\section*{Question}

\textbf{How long, how wide, how slow and how cold must a cylinder be for the Fu--Kane spin pump to work?}

I roll a HgTe quantum spin Hall layer into a cylinder and thread a flux $h/2e$ along its axis. The Fu--Kane argument says that a $\mathbb Z_2$ invariant makes the Kramers partners at the ends switch, and that the cycle pumps spin $\hbar$ and no charge. Does that spin belong to $h/2e$ or to $h/e$? And since the invariant contains no length, time or temperature, what sets the conditions on a finite cylinder? I would like the limits with their first corrections, and some numbers.

\section*{Answer}

In the model below, which conserves $S_z$, the flux $h/2e$ is half a cycle and moves spin $\hbar/2$, while $h/e$ moves $\hbar$. The length must exceed a decay length, and the period must lie between two limits whose ratio grows exponentially with the length. The circumference sets how the transfer is spread over the cycle and, if it far exceeds the decay length, below which temperature the switch shows in equilibrium.

\subsection*{Model and dimensional analysis}

Take independent electrons on a square lattice of spacing $a$, with two orbitals (Pauli matrices $\boldsymbol\sigma$) and spin $S_z=\hbar s/2$, $s=\pm1$. The axis is $x$, with $0<x<L$, and $y$ runs around the circumference $C$. Wave functions are periodic in $y$; curvature, disorder and Zeeman coupling are left out. With $p=k_xa$, $q=k_ya$, a velocity $v$ and a dimensionless mass $\mu$, the Hamiltonian is of Bernevig--Hughes--Zhang form:
\begin{equation}\label{eq:H}
H=\frac{\hbar v}{a}\,\mathbf d\cdot\boldsymbol\sigma,\qquad
\mathbf d=(\cos p-\lambda,\ \sin p,\ s\sin q),\qquad
\lambda=2-\mu-\cos q .
\end{equation}
The lower band of each spin is filled. Time reversal is $\Theta=is_yK$, with $s_y$ a spin Pauli matrix and $K$ complex conjugation. It obeys $\Theta^2=-1$ and maps $H(\mathbf k)$ to $H(-\mathbf k)$.

A flux $\phi\,h/e$ gives channels $k_y=2\pi(n+\phi)/C$ with integer $n$. For $\phi=t/T$ we have $H(-t)=\Theta H(t)\Theta^{-1}$, and after a period $T$ the Hamiltonian returns up to the gauge transformation $n\to n+1$. The time-reversal-invariant instants $t=0$ and $T/2$ are therefore $h/2e$ apart in flux.

For $\mu>0$ define the half gap at $\mathbf k=0$, a length and a level spacing:
\begin{equation}
\Delta=\frac{\mu\hbar v}{a},\qquad \xi=\frac{\hbar v}{\Delta},\qquad \varepsilon=\frac{2\pi\hbar v}{C}.
\end{equation}
With temperature $\theta$, the eight quantities $\hbar,v,\Delta,a,L,C,T,k_B\theta$ involve three dimensions, which leaves five groups:
\begin{equation}
\mu=\frac a\xi,\qquad \ell=\frac L\xi,\qquad c=\frac C\xi,\qquad
r=\frac{\pi\Delta^2T}{\hbar\varepsilon},\qquad \tau=\frac{k_B\theta}{\varepsilon}.
\end{equation}
The temperature is zero except in the discussion of $\tau$.

\subsection*{The ideal pump}

Let $L\to\infty$ and let the evolution be adiabatic. For the occupied states of all channels, in a gauge smooth and periodic in $p$, define $w_{\alpha\beta}(p)=\langle u_\alpha(-p)|\Theta|u_\beta(p)\rangle$. At $t=0$ and $T/2$ this matrix is unitary, and it is antisymmetric at $p=0,\pi$. The time-reversal polarisation $P$ and the invariant $\nu$ are given by
\begin{equation}\label{eq:P}
(-1)^P=\prod_{p=0,\pi}\frac{\sqrt{\det w(p)}}{\operatorname{Pf}w(p)},\qquad
\nu=P(T/2)-P(0)\pmod 2,
\end{equation}
with the root continuous in $p$. A change of gauge $U(p)$ shifts $P$ by the winding number of $\det U$. In gauges continuous in $t$ that number is the same at both instants, so $\nu$ is gauge invariant.

Choose states of definite spin and write $\det w_{\downarrow\uparrow}=e^{i\chi(p)}$. Then $\det w=e^{i[\chi(p)+\chi(-p)]}$, and the product in \eqref{eq:P} is $(-1)^W$, where $W$ is the winding number of $\chi$. Up to sign, $2\pi W$ is the difference between the Berry phases of the two spins. Hence $\nu$ is the parity of $N_\uparrow-N_\downarrow$ over half a cycle, where $N_s$ counts the electrons carried towards $x=0$.

The Berry curvatures obey $F_\downarrow(\mathbf k)=-F_\uparrow(-\mathbf k)$, so this difference equals $N_\uparrow$ over a whole cycle, the Chern number. Over a whole cycle $N_\downarrow=-N_\uparrow$: no charge moves, and $\nu=1$ means that the spin moved is an odd multiple of $\hbar$. The Chern number is the degree of the map $\mathbf k\mapsto\mathbf d/|\mathbf d|$. At the four points with $\sin p=\sin q=0$, the first component of $\mathbf d$ is $\mu$, $\mu-2$, $\mu-2$ and $\mu-4$. The direction $(1,0,0)$ is thus reached once for $0<\mu<2$, giving $\nu=1$ and spin $\hbar$, and is not reached for $\mu<0$, giving $\nu=0$.

To see the switch, write the orbital amplitudes on site $m$ as $(f_m,g_m)$. The lower off-diagonal element of \eqref{eq:H} acts as $f_{m+1}-\lambda f_m$. For $|\lambda|<1$ the state $f_m\propto\lambda^m$, $g_m=0$ is therefore bound to the end $x=0$, with energy $s(\hbar v/a)\sin q$. For $|q|\ll1$,
\begin{equation}\label{eq:edge}
E_{n,s}=s\,\varepsilon\,(n+\phi),
\end{equation}
and the other end has the opposite sign. The partner of $(n,\uparrow)$ is $(-n,\downarrow)$ at $\phi=0$ but $(-n-1,\downarrow)$ at $\phi=1/2$.

Start in the ground state at $\phi=-1/2$. At $\phi=0$ the end has one electron in a zero-energy Kramers doublet and spin $\hbar/2$. At $\phi=1/2$ it has an up electron at $\varepsilon/2$, a down hole at $-\varepsilon/2$, and spin $\hbar$. A perturbation that keeps $\Theta$ and the gap cannot change $\nu$ or split a Kramers pair, so the switch survives the loss of $S_z$ conservation, which the spin count requires.

\subsection*{Length}

For $a\to0$ at fixed $\xi$, expansion about $\mathbf k=0$ gives
\begin{equation}
H=\hbar v\begin{pmatrix}sk_y&\xi^{-1}-\partial_x\\ \xi^{-1}+\partial_x&-sk_y\end{pmatrix},\qquad f(L)=0,\quad g(0)=0,
\end{equation}
where the boundary conditions make the amplitudes vanish on the missing sites. Each standing wave $j$ of the off-diagonal part, with flux-independent energy $E_j$, spans a block
\begin{equation}\label{eq:block}
H_j=\begin{pmatrix}s\varepsilon(n+\phi)&E_j\\E_j&-s\varepsilon(n+\phi)\end{pmatrix}.
\end{equation}
The lowest has $f\propto\sinh\kappa(L-x)$ and $g\propto\sinh\kappa x$, with
\begin{equation}\label{eq:delta}
\tanh\kappa L=\kappa\xi,\qquad \delta\equiv E_0=\frac{\Delta}{\cosh\kappa L}.
\end{equation}
Tunnelling between the ends thus opens a gap $2\delta$ at $\phi=0$.

For $\ell\gg1$, iteration gives $\kappa\xi\simeq1-2e^{-2\ell}$. For $\ell<1$, $\kappa=ik$ is imaginary, with $\tan kL=k\xi$ and $\delta=\Delta\sqrt{1+k^2\xi^2}$; at small $\ell$ the root is $kL\simeq\pi/2-2\ell/\pi$. Therefore
\begin{equation}\label{eq:dlim}
\frac\delta\Delta\simeq
\begin{cases}
2e^{-\ell}\left[1+(2\ell-1)e^{-2\ell}\right],&\ell\gg1,\\[4pt]
\dfrac{\pi}{2\ell}-\dfrac2\pi,&\ell\ll1.
\end{cases}
\end{equation}
The crossover is $\ell=1$, where $\kappa=0$ and $\delta=\Delta$. A shorter cylinder has no level inside the bulk gap.

\subsection*{Lattice spacing}

At $q=0$ we have $\lambda=1-\mu$, so the decay length is $-a/\ln|1-\mu|$. It equals $\xi(1-\mu/2+\dots)$ for small $\mu$, vanishes at $\mu=1$ and diverges at the gap closings $\mu=0$ and $2$.

When $|\lambda|^{L/a}\ll1$, the matrix element between the two normalised end states has modulus $(\hbar v/a)(1-\lambda^2)|\lambda|^{L/a}$. Expanding its logarithm to first order in $\mu$ gives $2\Delta e^{-\ell}\eta$, with
\begin{equation}\label{eq:eta}
\eta=e^{-\mu(\ell+1)/2}.
\end{equation}
For a long cylinder the continuum value of $\delta$ therefore needs $\mu\ell\ll1$, a stronger condition than $\mu\ll1$.

\subsection*{Circumference}

Return to $L\to\infty$ and adiabatic evolution. Thouless's formula for the transfer is
\begin{equation}
\frac{dN_\uparrow}{d\phi}=\frac1C\sum_n\int F_\uparrow\,dk_x,\qquad
F_\uparrow=\frac{\mathbf d\cdot(\partial_{k_x}\mathbf d\times\partial_{k_y}\mathbf d)}{2|\mathbf d|^3}.
\end{equation}
For \eqref{eq:H}, $F_\uparrow$ is even in $\mathbf k$. So $N_\downarrow=-N_\uparrow$ at every flux, and the spin delivered is $S=\hbar N_\uparrow$.

Near $\mathbf k=0$, $F_\uparrow=\tfrac12\xi^2(1+\xi^2k^2)^{-3/2}$, whose $k_x$ integral is $\xi/(1+\xi^2k_y^2)$. This peak holds half of the Chern number. The other half is spread over wave numbers of order $1/a$, and in the continuum limit, $a\to0$ at fixed $\xi$ and $C$, its channel sum becomes an integral independent of $\phi$. In this limit
\begin{equation}\label{eq:rate}
\frac1\hbar\frac{dS}{d\phi}=\frac12+\sum_n\frac{c}{c^2+4\pi^2(n+\phi)^2}
=\frac12+\frac{\sinh c}{2(\cosh c-\cos2\pi\phi)}.
\end{equation}
Expanding in $e^{-c}$ for a wide cylinder, and separating the term $n=0$ for a narrow one, gives
\begin{equation}
\frac1\hbar\frac{dS}{d\phi}\simeq
\begin{cases}
1+e^{-c}\cos2\pi\phi,&c\gg1,\\[4pt]
\dfrac12+\dfrac{c}{c^2+4\pi^2\phi^2}+\dfrac{c}{12},&c\ll1,\ |\phi|\ll1.
\end{cases}
\end{equation}
A wide cylinder pumps uniformly. A narrow one delivers half of the spin in a burst of half width $c/2\pi$ around $\phi=0$, and the crossover is at $c\sim1$. For every $c$, the integral of \eqref{eq:rate} from $\phi=-1/2$ to $0$ is $1/2$.

\subsection*{Period}

Take $\ell\gg1$ and $a\to0$, and ramp the flux steadily through many cycles, so that each channel starts in its ground state far before its crossing and ends far beyond it. One channel per spin crosses in each cycle. By the Landau--Zener formula, block \eqref{eq:block} is traversed diabatically with probability $\exp(-\pi E_j^2T/\hbar\varepsilon)$.

For $j=0$ the pump needs the diabatic outcome, in which the electron stays at its end and follows \eqref{eq:edge}. In the adiabatic outcome it tunnels to the other end and cancels the transfer. The end levels therefore gain, per cycle,
\begin{equation}\label{eq:Tmax}
S_{\rm cycle}=\hbar\,e^{-T/T_{\max}},\qquad T_{\max}=\frac{\hbar\varepsilon}{\pi\delta^2}.
\end{equation}
This is $\hbar(1-T/T_{\max})$ for $T\ll T_{\max}$ and tends to zero for $T\gg T_{\max}$. The limits $T\to\infty$ and $L\to\infty$ do not commute.

For $j\ge1$ a diabatic passage creates a bulk electron--hole pair. Here $E_j^2=\Delta^2(1+k_j^2\xi^2)$ and $k_jL=j\pi+\arctan k_j\xi$, so the density of roots is $[L-\xi/(1+k^2\xi^2)]/\pi$. For $r\ll\ell^2$, replace the sum over all integers $j$ by an integral and remove the spurious root $k=0$. The number of pairs per cycle, for both spins, is then
\begin{equation}
R=2\sum_{j\ge1}e^{-rE_j^2/\Delta^2}\simeq e^{-r}\left(\frac{\ell}{\sqrt{\pi r}}-1\right)-\operatorname{erfc}\sqrt r .
\end{equation}
For $r\ll1$ this is the power law $\ell/\sqrt{\pi r}$, and for $r\gg1$ it falls exponentially. For $r\gg\ell^2$ the term $j=1$ dominates the sum. The crossover $r=1$ defines $T_{\min}$, and the working window is
\begin{equation}\label{eq:window}
T_{\min}=\frac{2\xi^2}{vC}\ll T\ll T_{\max},\qquad
\frac{T_{\max}}{T_{\min}}=\cosh^2\kappa L\simeq\frac{e^{2\ell}}{4}.
\end{equation}
Both limits scale as $1/C$, so their ratio is set by $\ell$. At a given period, $T=T_{\max}$ is reached at the length $L_*\simeq(\xi/2)\ln4r$.

\subsection*{Temperature}

Let one end be in equilibrium with a reservoir at zero chemical potential, with $\delta\ll\varepsilon$ and $\delta\ll k_B\theta\ll\Delta$. Fermi statistics gives the variance of the spin held in the levels \eqref{eq:edge}:
\begin{equation}
V(\phi)=\frac{\hbar^2}{8}\sum_n\operatorname{sech}^2\frac{n+\phi}{2\tau}.
\end{equation}
A doublet lies at zero energy for $\phi=0$ and none does for $\phi=1/2$, so the contrast $D=8[V(0)-V(1/2)]/\hbar^2$ measures the switch. Poisson summation gives it a second form:
\begin{equation}\label{eq:D}
D=\sum_{m=-\infty}^{\infty}(-1)^m\operatorname{sech}^2\frac{m}{4\tau}
=32\pi^2\tau^2\sum_{m=1,3,\dots}\frac{m}{\sinh2\pi^2m\tau}.
\end{equation}
The first form yields the cold limit and the second the hot one:
\begin{equation}
D\simeq
\begin{cases}
1-8e^{-1/(2\tau)},&\tau\ll1,\\[4pt]
64\pi^2\tau^2e^{-2\pi^2\tau}\left(1+4e^{-4\pi^2\tau}\right),&2\pi^2\tau\gg1.
\end{cases}
\end{equation}
Solving \eqref{eq:D} for $D=1/2$ puts the crossover at $\tau=0.198$. Since $\varepsilon=2\pi\Delta/c$, this crossover meets the premise $k_B\theta\ll\Delta$ for $c\gg1$. Its temperature then scales as $v/C$ and does not contain $\Delta$.

\subsection*{Numbers}

Set $a$ equal to the HgTe lattice constant, $6.46$~\AA\ (compiled value, Cava 2013). For the inverted layer assume $v=5.0 \times 10^{5}$~m/s and $\Delta=10$~meV; the results below belong to this model. They give $\xi=32.9$~nm and $\mu=0.0196$.

Take $C=1000$~nm, so that $c=30.4$ and $\varepsilon=2.07$~meV. The flux $h/2e$ then corresponds to a uniform axial field of $26.0$~mT. In the continuum limit the ripple in the pumping rate has relative amplitude $e^{-c}=6.4 \times 10^{-14}$, and $T_{\min}=4.33 \times 10^{-15}$~s.

The table gives the continuum values from \eqref{eq:delta} and \eqref{eq:Tmax}, together with the lattice factor \eqref{eq:eta}, which multiplies $\delta$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L$ (nm) & $\ell$ & $\delta$ (meV) & $T_{\max}$ (s) & $\eta$\\
\hline
$200$ & $6.08$ & $0.0459$ & $2.06 \times 10^{-10}$ & $0.933$\\
$400$ & $12.2$ & $1.05 \times 10^{-4}$ & $3.91 \times 10^{-5}$ & $0.879$\\
$800$ & $24.3$ & $5.55 \times 10^{-10}$ & $1.41 \times 10^{6}$ & $0.780$\\
\hline
\end{tabular}
\end{center}

A period $T=10$~ns has $r=2.31 \times 10^{6}$ and $L_*=264$~nm. The shortest cylinder in the table is therefore driven too slowly to pump, although it is several decay lengths long. The middle one lies inside the window \eqref{eq:window}, and with the lattice factor included its spin per cycle falls short of $\hbar$ by the fraction $2.0 \times 10^{-4}$; in the continuum limit that fraction is $2.6 \times 10^{-4}$. The equilibrium contrast of this cylinder is halved at $\theta=4.74$~K, where $k_B\theta=0.409$~meV satisfies the premise $\delta\ll k_B\theta\ll\Delta$.

The plot below shows the two limits of the window \eqref{eq:window} against the length, in the continuum limit with $C=1000$~nm and $\xi=32.9$~nm. The pump works well above $T_{\min}$, which does not depend on $L$, and well below $T_{\max}$, which starts near $T_{\min}$ for $L$ close to $\xi$ and then grows as $e^{2L/\xi}$. The horizontal line at $T=10$~ns enters the window at $L_*=264$~nm.

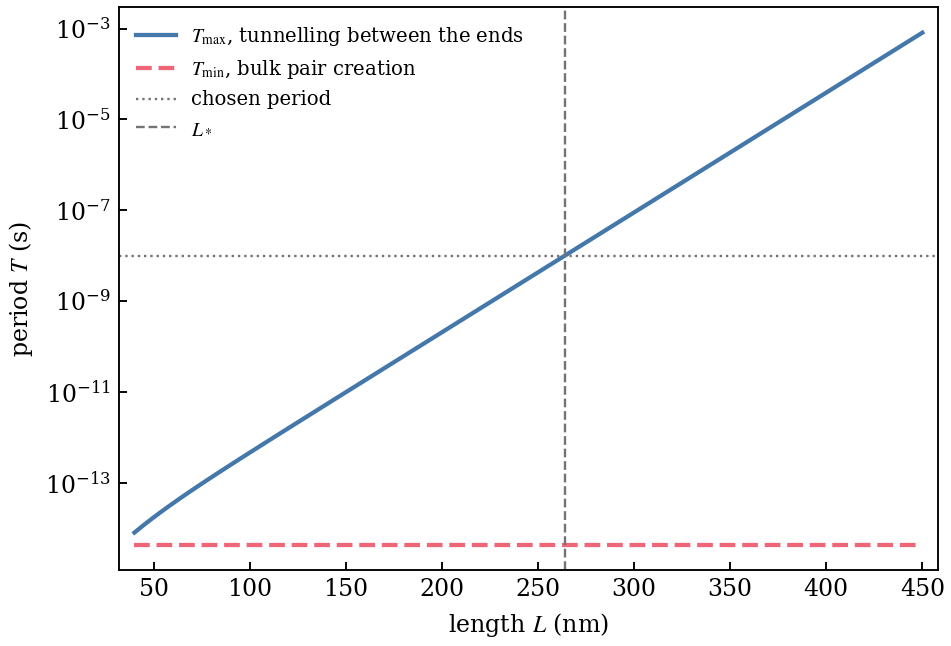

